\section*{Question}

\textbf{How does a single determinant give the zero-field splitting tensor, and what does it give for triplet O$_2$?}

I want to get from the magnetic dipole interaction between electrons to the spin Hamiltonian $\mathbf S\cdot\mathsf D\cdot\mathbf S$ when the state is one Slater determinant. Three things stop me. Where does the factor $1/[2S(2S-1)]$ come from? Does a pair of electrons with antiparallel spins have an exchange term, although it has none for the Coulomb interaction? And can I get the spin-spin share of $D$ in triplet O$_2$ by putting one point dipole on each atom?

\section*{Answer}

The factor comes from projecting a two-electron spin operator onto the total spin. Antiparallel pairs do have an exchange term, and it is needed for the closed shells to drop out. In the model of O$_2$ worked out below, one point dipole on each atom gives the wrong sign. The following nine problems establish these statements in turn.

\textbf{Conventions and premises.} Units are SI, and angular momenta are measured in units of $\hbar$. An electron has the magnetic moment $-g_e\mu_B\mathbf s$. The letters $k,l$ label electrons, $i,j$ label spin orbitals, and $a,b,c,d$ label Cartesian components. Define
\begin{equation}
C=\frac{\mu_0}{4\pi}(g_e\mu_B)^2,\qquad
T_{ab}(\mathbf r)=\frac{r^2\delta_{ab}-3r_ar_b}{r^5}.
\label{eq:defs}
\end{equation}
The unperturbed Hamiltonian is independent of spin. We consider one of its levels, with total spin $S\ge1$ and no degeneracy beyond that of the $2S+1$ states $|S,M\rangle$, and treat the dipole interaction in first order. Integrals over $T_{ab}$ are taken with a small sphere around $\mathbf r=0$ removed, whose radius then goes to zero. The contact interaction, proportional to $\delta(\mathbf r_{kl})\,\mathbf s_k\cdot\mathbf s_l$, commutes with the total spin. It therefore shifts all $M$ equally and is left out.

\subsection*{Problem 1. The spin operator of a pair}

Show that the dipole interaction contains the spins through a tensor of rank two, and find how the $zz$ component of this tensor acts on two spins.

\textbf{Solution.} With $\mathbf r_{kl}=\mathbf r_k-\mathbf r_l$, the energy of the magnetic dipoles is
\begin{equation}
H_{SS}=C\sum_{k<l}\left[\frac{\mathbf s_k\cdot\mathbf s_l}{r_{kl}^3}
-\frac{3(\mathbf s_k\cdot\mathbf r_{kl})(\mathbf s_l\cdot\mathbf r_{kl})}{r_{kl}^5}\right]
=C\sum_{k<l}\sum_{ab}T_{ab}(\mathbf r_{kl})\,s_{ka}s_{lb}.
\end{equation}
The tensor $T_{ab}$ is symmetric and traceless, so the antisymmetric part and the trace of $s_{ka}s_{lb}$ drop out of the sum over $a$ and $b$. We may replace the product by its symmetric traceless part, which is a tensor of rank two:
\begin{equation}
Q^{kl}_{ab}=\tfrac12(s_{ka}s_{lb}+s_{kb}s_{la})-\tfrac13\delta_{ab}\,\mathbf s_k\cdot\mathbf s_l .
\end{equation}
Write $q_{kl}=3Q^{kl}_{zz}$. In terms of the ladder operators $s_\pm=s_x\pm is_y$,
\begin{equation}
q_{12}=2s_{1z}s_{2z}-\tfrac12(s_{1+}s_{2-}+s_{1-}s_{2+}).
\end{equation}
The second term annihilates parallel spins and interchanges antiparallel ones. Hence
\begin{equation}
q_{12}|{\uparrow\uparrow}\rangle=\tfrac12|{\uparrow\uparrow}\rangle,\qquad
q_{12}|{\uparrow\downarrow}\rangle=-\tfrac12|{\uparrow\downarrow}\rangle-\tfrac12|{\downarrow\uparrow}\rangle,
\label{eq:q}
\end{equation}
and the same relations hold with all arrows reversed.

\subsection*{Problem 2. Projection onto the total spin}

Show that $H_{SS}$ acts within the level as $\mathbf S\cdot\mathsf D\cdot\mathbf S$, and express $\mathsf D$ as an expectation value in the state with $M=S$.

\textbf{Solution.} Fix $c$ and $d$. The function $T_{cd}(\mathbf r_{kl})$ is unchanged by rotations of the spins, so the operators $\sum_{k<l}T_{cd}(\mathbf r_{kl})Q^{kl}_{ab}$ form a tensor of rank two in $a,b$ under these rotations. So do the operators
\begin{equation}
\mathcal Q_{ab}=\tfrac12(S_aS_b+S_bS_a)-\tfrac13\delta_{ab}\,\mathbf S^2
\end{equation}
built from the total spin. By the Wigner-Eckart theorem, the matrices of two such tensors within one multiplet are proportional:
\begin{equation}
\langle S,M|\sum_{k<l}T_{cd}(\mathbf r_{kl})Q^{kl}_{ab}|S,M'\rangle
=A_{cd}\,\langle S,M|\mathcal Q_{ab}|S,M'\rangle .
\label{eq:WE}
\end{equation}
The constant $A_{cd}$ is independent of $a$, $b$, $M$ and $M'$. To find it, choose $a=b=z$ and $M=M'=S$, for which
\begin{equation}
\langle S,S|\mathcal Q_{zz}|S,S\rangle=S^2-\tfrac13S(S+1)=\tfrac13S(2S-1).
\end{equation}
This is nonzero for $S\ge1$, so we can divide by it. The resulting $A_{cd}$ is symmetric and traceless because $T_{cd}$ is. Now set $c=a$ and $d=b$ in \eqref{eq:WE} and sum. Within the level, $H_{SS}$ equals $C\sum_{ab}A_{ab}\mathcal Q_{ab}=\sum_{ab}S_aD_{ab}S_b$, with $D_{ab}=CA_{ab}$ given by
\begin{equation}
D_{ab}=\frac{C}{S(2S-1)}\,\langle S,S|\sum_{k<l}T_{ab}(\mathbf r_{kl})\,q_{kl}|S,S\rangle .
\label{eq:general}
\end{equation}
No assumption about the form of the wave function has entered so far.

\subsection*{Problem 3. One pair in a determinant}

Let $\Psi$ be a normalised determinant of orthonormal spin orbitals. Each is the product of a smooth spatial orbital $\phi_i$ and a spin function, with $\sigma_i=+1$ for spin up and $\sigma_i=-1$ for spin down. Find the contribution of the pair $i,j$ to the expectation value of $\sum_{k<l}T_{ab}q_{kl}$.

\textbf{Solution.} The operator $T_{ab}(\mathbf r_{12})q_{12}$ is symmetric in the two electrons. By the Slater-Condon rules, each pair of occupied spin orbitals contributes a direct term minus an exchange term. Each term is a spin matrix element times one of the spatial integrals
\begin{equation}
\begin{aligned}
J^{ij}_{ab}&=\iint|\phi_i(\mathbf r_1)|^2\,T_{ab}(\mathbf r_{12})\,|\phi_j(\mathbf r_2)|^2\,d^3r_1\,d^3r_2,\\
K^{ij}_{ab}&=\iint\phi_i^*(\mathbf r_1)\phi_j^*(\mathbf r_2)\,T_{ab}(\mathbf r_{12})\,\phi_j(\mathbf r_1)\phi_i(\mathbf r_2)\,d^3r_1\,d^3r_2 .
\end{aligned}
\end{equation}
For parallel spins, \eqref{eq:q} gives the spin factor $\tfrac12$ in both terms. For antiparallel spins, the direct term has the factor $\langle{\uparrow\downarrow}|q_{12}|{\uparrow\downarrow}\rangle=-\tfrac12$, and the exchange term has $\langle{\uparrow\downarrow}|q_{12}|{\downarrow\uparrow}\rangle=-\tfrac12$. For a spin-independent interaction this last factor would be $\langle{\uparrow\downarrow}|{\downarrow\uparrow}\rangle=0$. Here the exchange term survives because $q_{12}$ interchanges the spins. In both cases the pair contributes
\begin{equation}
\tfrac12\chi_{ij}\left(J^{ij}_{ab}-K^{ij}_{ab}\right),\qquad \chi_{ij}=\sigma_i\sigma_j .
\label{eq:pair}
\end{equation}

Introduce the two-electron determinant of the \emph{spatial} orbitals,
\begin{equation}
\Phi_{ij}(\mathbf r_1,\mathbf r_2)=\frac{\phi_i(\mathbf r_1)\phi_j(\mathbf r_2)-\phi_j(\mathbf r_1)\phi_i(\mathbf r_2)}{\sqrt2}.
\label{eq:Phi}
\end{equation}
Multiplying out and using $T_{ab}(-\mathbf r)=T_{ab}(\mathbf r)$ gives $\langle\Phi_{ij}|T_{ab}|\Phi_{ij}\rangle=J^{ij}_{ab}-K^{ij}_{ab}$. Since $|\Phi_{ij}|^2$ vanishes at least as $r_{12}^2$ when the electrons meet, this integral converges absolutely there.

The squared norm of $\Phi_{ij}$ is $1-|\langle\phi_i|\phi_j\rangle|^2$, so it is normalised when the two spatial orbitals are orthogonal. Orbitals of opposite spin may overlap, and then the factor $1/\sqrt2$ in \eqref{eq:Phi} must be kept as it stands. For two electrons in the same spatial orbital, $\Phi_{ij}=0$.

\subsection*{Problem 4. The whole determinant}

Take orthonormal spatial orbitals, some doubly occupied and $2S$ of them singly occupied with spin up. Let this determinant represent the state $|S,S\rangle$. Find $\mathsf D$, show that the closed shells drop out, and write the result through the spin density matrix.

\textbf{Solution.} The determinant has $M=S$. The operator $S_+$ annihilates it, because raising any down spin puts an electron into a spin orbital that is already occupied. It therefore has total spin $S$, as \eqref{eq:general} requires. Inserting \eqref{eq:pair} gives the McWeeny-Mizuno formula,
\begin{equation}
\boxed{\;D_{ab}=\frac{\mu_0}{4\pi}\,\frac{(g_e\mu_B)^2}{2S(2S-1)}
\sum_{i<j}\chi_{ij}\,\Big\langle\Phi_{ij}\Big|\frac{r^2\delta_{ab}-3r_ar_b}{r^5}\Big|\Phi_{ij}\Big\rangle\;}
\label{eq:MM}
\end{equation}
Here $\mathbf r=\mathbf r_1-\mathbf r_2$, the sum runs over pairs of occupied spin orbitals, and $\chi_{ij}$ is $+1$ for parallel and $-1$ for antiparallel spins. In the denominator, $S(2S-1)$ comes from the projection and the extra 2 from the spin factors in \eqref{eq:q}.

Consider a doubly occupied orbital. The pair formed by its own two electrons has $\Phi_{ij}=0$: the exchange term cancels the direct term. With any third electron, its two electrons form two pairs that have the same spatial integral and opposite $\chi_{ij}$, and these cancel as well. The sum thus reduces to pairs of singly occupied orbitals, all with $\chi_{ij}=+1$.

Now define the spin density matrix
\begin{equation}
P(\mathbf r_1,\mathbf r_2)=\sum_i\sigma_i\,\phi_i(\mathbf r_1)\phi_i^*(\mathbf r_2).
\end{equation}
Since $\Phi_{ii}=0$, the sum over $i<j$ is half the unrestricted sum over $i$ and $j$. With $\chi_{ij}=\sigma_i\sigma_j$, the direct and exchange parts each factorise, and
\begin{equation}
D_{ab}=\frac{C}{4S(2S-1)}\iint T_{ab}(\mathbf r_{12})
\Big[P(\mathbf r_1,\mathbf r_1)P(\mathbf r_2,\mathbf r_2)-|P(\mathbf r_1,\mathbf r_2)|^2\Big]d^3r_1\,d^3r_2 .
\end{equation}
The first term contains the spin density, and the second contains the off-diagonal part of $P$.

\subsection*{Problem 5. A triplet, and two distant spins}

Find the scalar parameter $D$ of a triplet. Evaluate it for two nonoverlapping orbitals a distance $r$ apart, in the limit where their size divided by $r$ goes to zero.

\textbf{Solution.} In the principal axes of the traceless tensor $\mathsf D$,
\begin{equation}
\mathbf S\cdot\mathsf D\cdot\mathbf S=D\left[S_z^2-\tfrac13S(S+1)\right]+E\,(S_x^2-S_y^2),
\qquad D=\tfrac32D_{zz},\quad E=\tfrac12(D_{xx}-D_{yy}).
\end{equation}
For an axial system we take $z$ along the axis, so that $E=0$. For $S=1$, $D$ is then the energy of the states $M=\pm1$ minus that of the state $M=0$.

A triplet has one pair of singly occupied orbitals, with a normalised determinant $\Phi$, and $2S(2S-1)=2$. Let $W(\mathbf r)=\int|\Phi(\mathbf r_2+\mathbf r,\mathbf r_2)|^2d^3r_2$ be the probability density of the vector joining the two electrons. Then \eqref{eq:MM} becomes
\begin{equation}
D=\frac{3C}{4}\int W(\mathbf r)\,\frac{1-3\cos^2\theta}{r^3}\,d^3r ,
\label{eq:triplet}
\end{equation}
where $\theta$ is the angle between $\mathbf r$ and the $z$ axis. Electrons lying side by side, with $\theta$ near $\pi/2$, contribute positively. Electrons lying one behind the other along the axis contribute negatively.

For two distant orbitals on the $z$ axis, $W$ concentrates at $\pm r\hat{\mathbf z}$, and the integral tends to $-2/r^3$. Thus
\begin{equation}
D_{\mathrm{point}}=-\frac{3C}{2r^3}=-\frac{3\mu_0(g_e\mu_B)^2}{8\pi r^3}.
\label{eq:point}
\end{equation}
As a check, two spins fixed on the axis have $H_{SS}=-Cq_{12}/r^3$. By \eqref{eq:q}, the states $M=\pm1$ then lie at $-C/(2r^3)$ and the triplet state $M=0$ at $+C/r^3$. The difference reproduces \eqref{eq:point}.

\subsection*{Problem 6. The pair distribution in a model of O$_2$}

Model triplet O$_2$ as closed shells plus one spin-up electron in each of two antibonding orbitals $\pi_x$ and $\pi_y$. Build these from Gaussian $p$ functions with the radial factor $e^{-r^2/\ell^2}$, centred on nuclei at $z=\pm R/2$. Find $W$.

\textbf{Solution.} By Problem 4, the closed shells need not be specified. Measure all coordinates in units of $\ell$, and put $u=R/\ell$ and $g(x)=(2/\pi)^{1/4}e^{-x^2}$. The orthonormal orbitals are
\begin{equation}
\pi_x=2x\,g(x)g(y)f(z),\qquad \pi_y=2y\,g(x)g(y)f(z),
\end{equation}
\begin{equation}
f(z)=\frac{g(z-u/2)-g(z+u/2)}{\sqrt{2(1-\eta)}},\qquad \eta=e^{-u^2/2},
\end{equation}
where $\eta$ is the overlap of the two atomic functions. Both orbitals have the same factor $f$, so their determinant separates into a transverse and an axial part:
\begin{equation}
|\Phi|^2=\frac{32}{\pi^2}(x_1y_2-y_1x_2)^2\,e^{-2(x_1^2+y_1^2+x_2^2+y_2^2)}\,f(z_1)^2f(z_2)^2 .
\end{equation}

For the transverse part, use the differences $x=x_1-x_2$, $y=y_1-y_2$ and the midpoints $X=(x_1+x_2)/2$, $Y=(y_1+y_2)/2$. The Jacobian is 1. With $\rho^2=x^2+y^2$, the exponent becomes $-\rho^2-4X^2-4Y^2$, and $x_1y_2-y_1x_2=xY-yX$. Integration over the midpoint gives
\begin{equation}
\frac{32}{\pi^2}\,e^{-\rho^2}\iint(xY-yX)^2e^{-4X^2-4Y^2}\,dX\,dY=\frac{\rho^2}{\pi}\,e^{-\rho^2}.
\end{equation}
This vanishes at $\rho=0$: antisymmetry removes the configurations in which the joining vector is parallel to the bond.

For the axial part, $g(z-u/2)\,g(z+u/2)=\eta\,g(z)^2$ gives
\begin{equation}
f(z)^2=\frac{g(z-u/2)^2+g(z+u/2)^2-2\eta\,g(z)^2}{2(1-\eta)} .
\end{equation}
This is one Gaussian on each atom and a negative overlap term at the centre of the bond. Two densities $g^2$ whose centres differ by $t$ give $z=z_1-z_2$ the distribution $G_t(z)=\pi^{-1/2}e^{-(z-t)^2}$. Collecting the nine products, we obtain
\begin{equation}
W=\frac{\rho^2e^{-\rho^2}}{\pi}\;
\frac{2(1+2\eta^2)\,G_0-4\eta\,(G_{u/2}+G_{-u/2})+G_u+G_{-u}}{4(1-\eta)^2}.
\label{eq:W}
\end{equation}
The coefficients in the numerator add up to $4(1-\eta)^2$, so $W$ is normalised. It is symmetric about the bond, which makes $z$ a principal axis and $E=0$.

\subsection*{Problem 7. The dipolar average}

Reduce the spin-spin contribution $D_{SS}$ of this model to one-dimensional integrals, and find its form for $R\gg\ell$.

\textbf{Solution.} Each term of \eqref{eq:W}, inserted in \eqref{eq:triplet}, leads to the even function
\begin{equation}
F(t)=\pi^{-3/2}\int\rho^2e^{-\rho^2-(z-t)^2}\,\frac{\rho^2-2z^2}{r^5}\,d^3r .
\end{equation}
The integral converges absolutely, so we may insert
\begin{equation}
\frac1{r^5}=\frac{4}{3\sqrt\pi}\int_0^\infty\lambda^{3/2}e^{-\lambda r^2}\,d\lambda
\end{equation}
and integrate over space first. Put $p=1+\lambda$. The transverse integrals of $\rho^2e^{-p\rho^2}$ and $\rho^4e^{-p\rho^2}$ are $\pi/p^2$ and $2\pi/p^3$. The axial Gaussian $e^{-(z-t)^2-\lambda z^2}$ has the integral $\sqrt{\pi/p}\,e^{-t^2\lambda/p}$, and the mean of $z^2$ in it is $1/(2p)+t^2/p^2$. Together these give
\begin{equation}
F(t)=\frac{4}{3\sqrt\pi}\int_0^\infty\frac{\lambda^{3/2}}{p^{7/2}}\left(1-\frac{2t^2}{p}\right)e^{-t^2\lambda/p}\,d\lambda .
\end{equation}
Substitute $v^2=\lambda/p$, for which $1/p=1-v^2$ and $\lambda^{3/2}p^{-7/2}d\lambda=2v^4dv$:
\begin{equation}
F(t)=\frac{8}{3\sqrt\pi}\int_0^1v^4\left[1-2t^2(1-v^2)\right]e^{-t^2v^2}\,dv,
\qquad F(0)=\frac{8}{15\sqrt\pi}.
\label{eq:F}
\end{equation}
Restoring the unit of length supplies a factor $\ell^{-3}$, and
\begin{equation}
D_{SS}=\frac{3C}{8\ell^3(1-\eta)^2}\Big[(1+2\eta^2)F(0)-4\eta F(u/2)+F(u)\Big].
\label{eq:DSS}
\end{equation}
The first term comes from both electrons on the same atom or both in the overlap density. The second comes from one electron on an atom and one in the overlap density. The third comes from electrons on different atoms.

For large $t$, extending the integral in \eqref{eq:F} to infinity changes it by terms that carry the factor $e^{-t^2}$, and gives $F\simeq-2/t^3+6/t^5$. The overlap $\eta$ also falls off as a Gaussian in $u$, so for $R\gg\ell$
\begin{equation}
D_{SS}=\frac{C}{5\sqrt\pi\,\ell^3}-\frac{3C}{4R^3}+O\!\left(\frac{C\ell^2}{R^5}\right).
\end{equation}
The second term is half of \eqref{eq:point} at $r=R$, because in this limit the determinant puts the electrons on different atoms with probability $\tfrac12$. With the other half of the probability they share an atom, and this produces the positive first term. One point dipole on each atom misses that term altogether.

\subsection*{Problem 8. The size and sign of $D_{SS}$}

Evaluate \eqref{eq:DSS} for an assumed bond length $R=1.2$~\AA{} and an assumed orbital width $\ell=0.5$~\AA. Compare the result with two point dipoles on the nuclei.

\textbf{Solution.} These parameters give $u=2.40$, $\eta=0.0561$ and the energy scale $C/(hc\,\ell^3)=13.9$~cm$^{-1}$. From \eqref{eq:F},
\begin{equation}
F(0)=0.3009,\qquad F(u/2)=-0.0035,\qquad F(u)=-0.0712.
\end{equation}
The three terms of \eqref{eq:DSS}, divided by $hc$, are $1.770$, $0.005$ and $-0.416$~cm$^{-1}$, in that order. The first outweighs the other two, and the model has
\begin{equation}
\frac{D_{SS}}{hc}=1.36\ \mathrm{cm}^{-1}.
\end{equation}
The sign is positive, so the spin-spin interaction puts $M=0$ below $M=\pm1$. Point dipoles on the nuclei give, from \eqref{eq:point}, $D_{\mathrm{point}}/hc=-1.51$~cm$^{-1}$, which is the opposite order of levels.

The bond length $R$ is varied in the plot at fixed $\ell=0.5$~\AA, to compare \eqref{eq:DSS} with its two-term form for $R\gg\ell$ and with point dipoles on the nuclei. The point-dipole value is negative and tends to zero as the atoms separate. The determinant gives a positive $D_{SS}$ over the whole range and approaches the term $C/(5\sqrt\pi\,\ell^3)$ from electrons that share an atom, which corresponds to $1.57$~cm$^{-1}$.

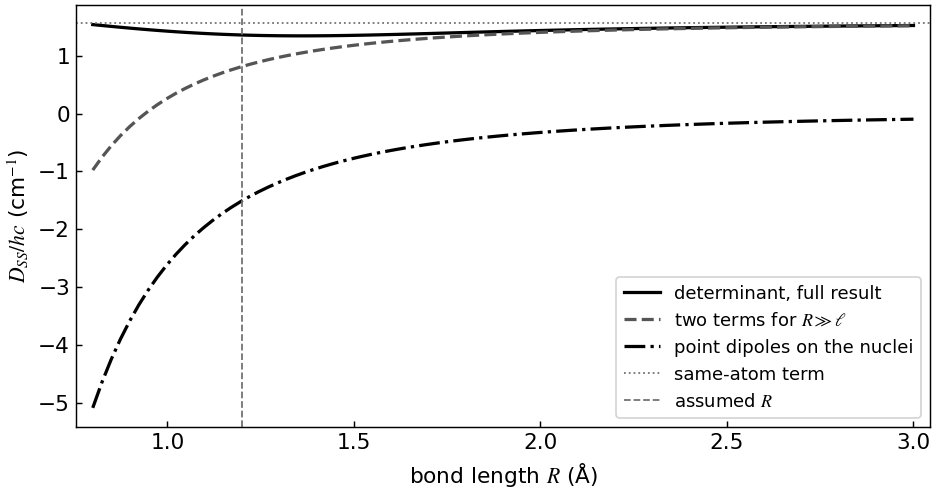

\subsection*{Problem 9. The spin-spin share of $D$}

Complete the model with a spin-orbit operator $H_{SO}=\zeta(l_{1z}s_{1z}+l_{2z}s_{2z})$ acting within the two $\pi$ orbitals, where $l_z$ is the orbital angular momentum about the bond. Let the spin singlet with the spatial function
\begin{equation}
B=\frac{\pi_x(\mathbf r_1)\pi_x(\mathbf r_2)+\pi_y(\mathbf r_1)\pi_y(\mathbf r_2)}{\sqrt2}
\end{equation}
be an unperturbed state at an energy $\Delta$ above the triplet. Take the assumed values $\zeta/hc=150$~cm$^{-1}$ and $\Delta/hc=13000$~cm$^{-1}$. To first order in $C$ and second order in $\zeta$, what fraction of $D$ is due to the spin-spin interaction?

\textbf{Solution.} From $l_z\pi_x=i\pi_y$ and $l_z\pi_y=-i\pi_x$, the determinant $\Phi$ of $\pi_x$ and $\pi_y$ obeys $l_{1z}\Phi=iB$ and $l_{2z}\Phi=-iB$. On a triplet state, $H_{SO}$ therefore replaces $\Phi$ by $i\zeta B$ and applies $s_{1z}-s_{2z}$ to the spins. This spin operator annihilates the states $M=\pm1$. It turns the state $M=0$, which is $(|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle)/\sqrt2$, into the singlet $(|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle)/\sqrt2$.

Thus $M=0$ couples to the singlet with a matrix element of modulus $\zeta$ and is lowered in second order by $\zeta^2/\Delta$, while $M=\pm1$ stay in place. To the stated orders the two contributions add:
\begin{equation}
D=D_{SS}+\frac{\zeta^2}{\Delta},\qquad \frac{\zeta^2}{hc\,\Delta}=1.73\ \mathrm{cm}^{-1}.
\end{equation}
The table gives the result for the width of Problem 8 and for two further assumed widths, at the same $R$, $\zeta$ and $\Delta$.

\begin{center}
\begin{tabular}{cccc}
$\ell$ (\AA) & $D_{SS}/hc$ (cm$^{-1}$) & $D/hc$ (cm$^{-1}$) & $D_{SS}/D$ (\%)\\
\hline
0.4 & 2.64 & 4.37 & 60\\
0.5 & 1.36 & 3.09 & 44\\
0.6 & 0.82 & 2.56 & 32
\end{tabular}
\end{center}

At all three widths $D_{SS}$ is positive, and it is larger for the more compact orbitals. These values rest on the assumed parameters and belong to the model. For $\ell=0.5$~\AA, the model of triplet O$_2$ has $D/hc=3.09$~cm$^{-1}$, of which the spin-spin interaction supplies $1.36$~cm$^{-1}$, a share of 44\,\%.